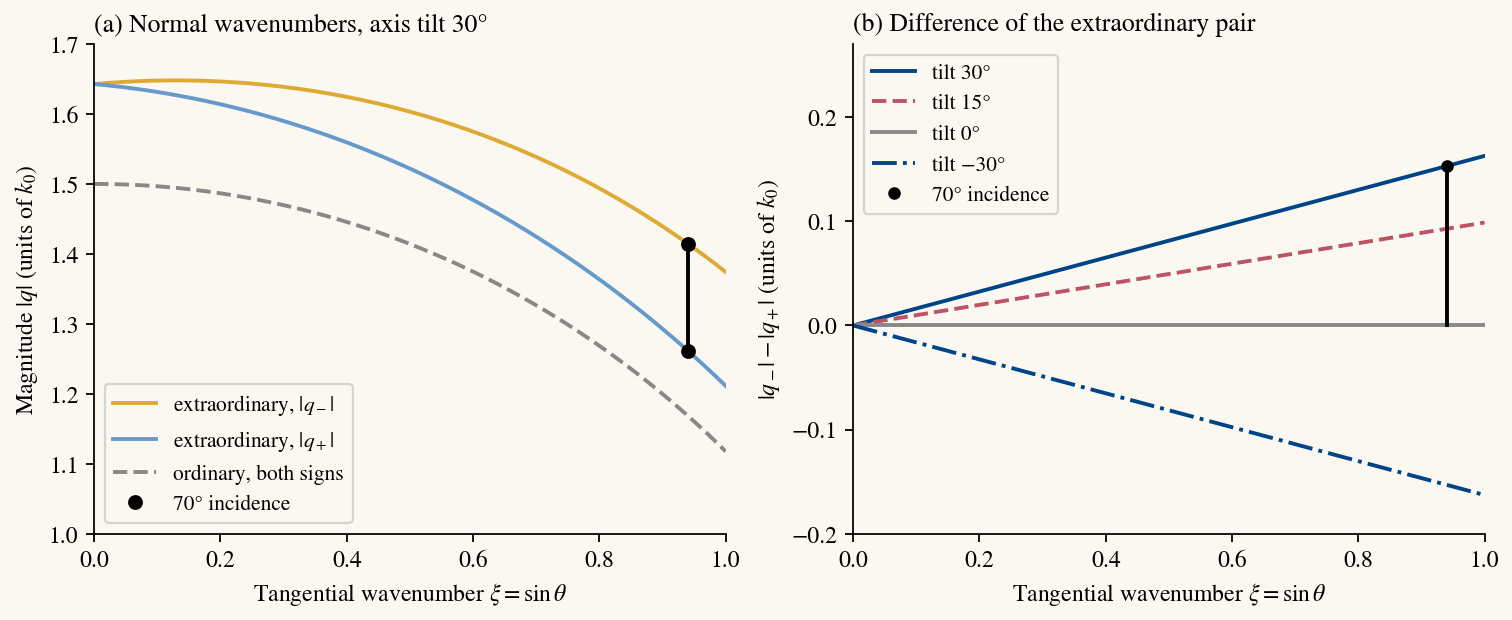

Hi Nilufar,

You asked whether your code can get the extraordinary wave's round-trip phase by doubling the phase on the way down. For the tilted film at 70°, no: add the two directions separately. The number to use is $|q_+|+|q_-|\approx 2.68$, which you can check against the figure.

Here $q$ is the wavenumber along the film normal, in units of the vacuum value $k_0$. The plus sign means down into the film, the minus sign back up. Crossing a thickness $d$ costs a phase $k_0d\,|q|$. The curves are plane-wave solutions of Maxwell's equations for a uniform, lossless model film with assumed indices 1.50 and 1.70. The tilt is the angle between its optic axis and the film surface, 30° in (a). The axis's projection onto the surface lies 45° from the plane of incidence.

**Start with the grey dashed curve in (a).** One curve serves both directions, so for the ordinary wave doubling is exact at every angle.

**Now the left edge of (a).** The yellow and light blue curves leave from a single point. The extraordinary index depends on the angle between the wavevector and the optic axis. At normal incidence the down and up wavevectors lie along the same line, so they make the same angle with the axis. At oblique incidence they don't, and the curves separate.

**Then the two black dots.** The lower one is the trip down, the upper one the trip back. Their sum is the 2.68 above; your code currently takes the lower dot twice.

**Panel (b) gives the size of the error.** The height of the black bar is what doubling leaves out. For a 100 nm film at 633 nm, $k_0d=2\pi\times100/633\approx0.99$, so you can read that height almost directly as the missing phase in radians. The solid blue line is straight, so at other angles of incidence the error simply scales with $\sin\theta$.

**Last, compare the two blue lines.** Reversing the tilt mirrors the axis in the film plane, which swaps the roles of down and up. Doubling would then overshoot by as much as it now falls short. The correct sum stays the same, so this round-trip phase can't tell you which way the axis leans. At zero tilt, the flat grey line, the mirror changes nothing and doubling is safe again.

So please replace

$$2k_0d\,|q_+| \quad\text{by}\quad k_0d\,\bigl(|q_+|+|q_-|\bigr).$$

This covers light that stays extraordinary in both directions. Reflection at the film's faces also turns some of it into the ordinary wave; for those paths, add one value from each wave. Phase shifts at the reflections themselves come on top.

Best,
Tomás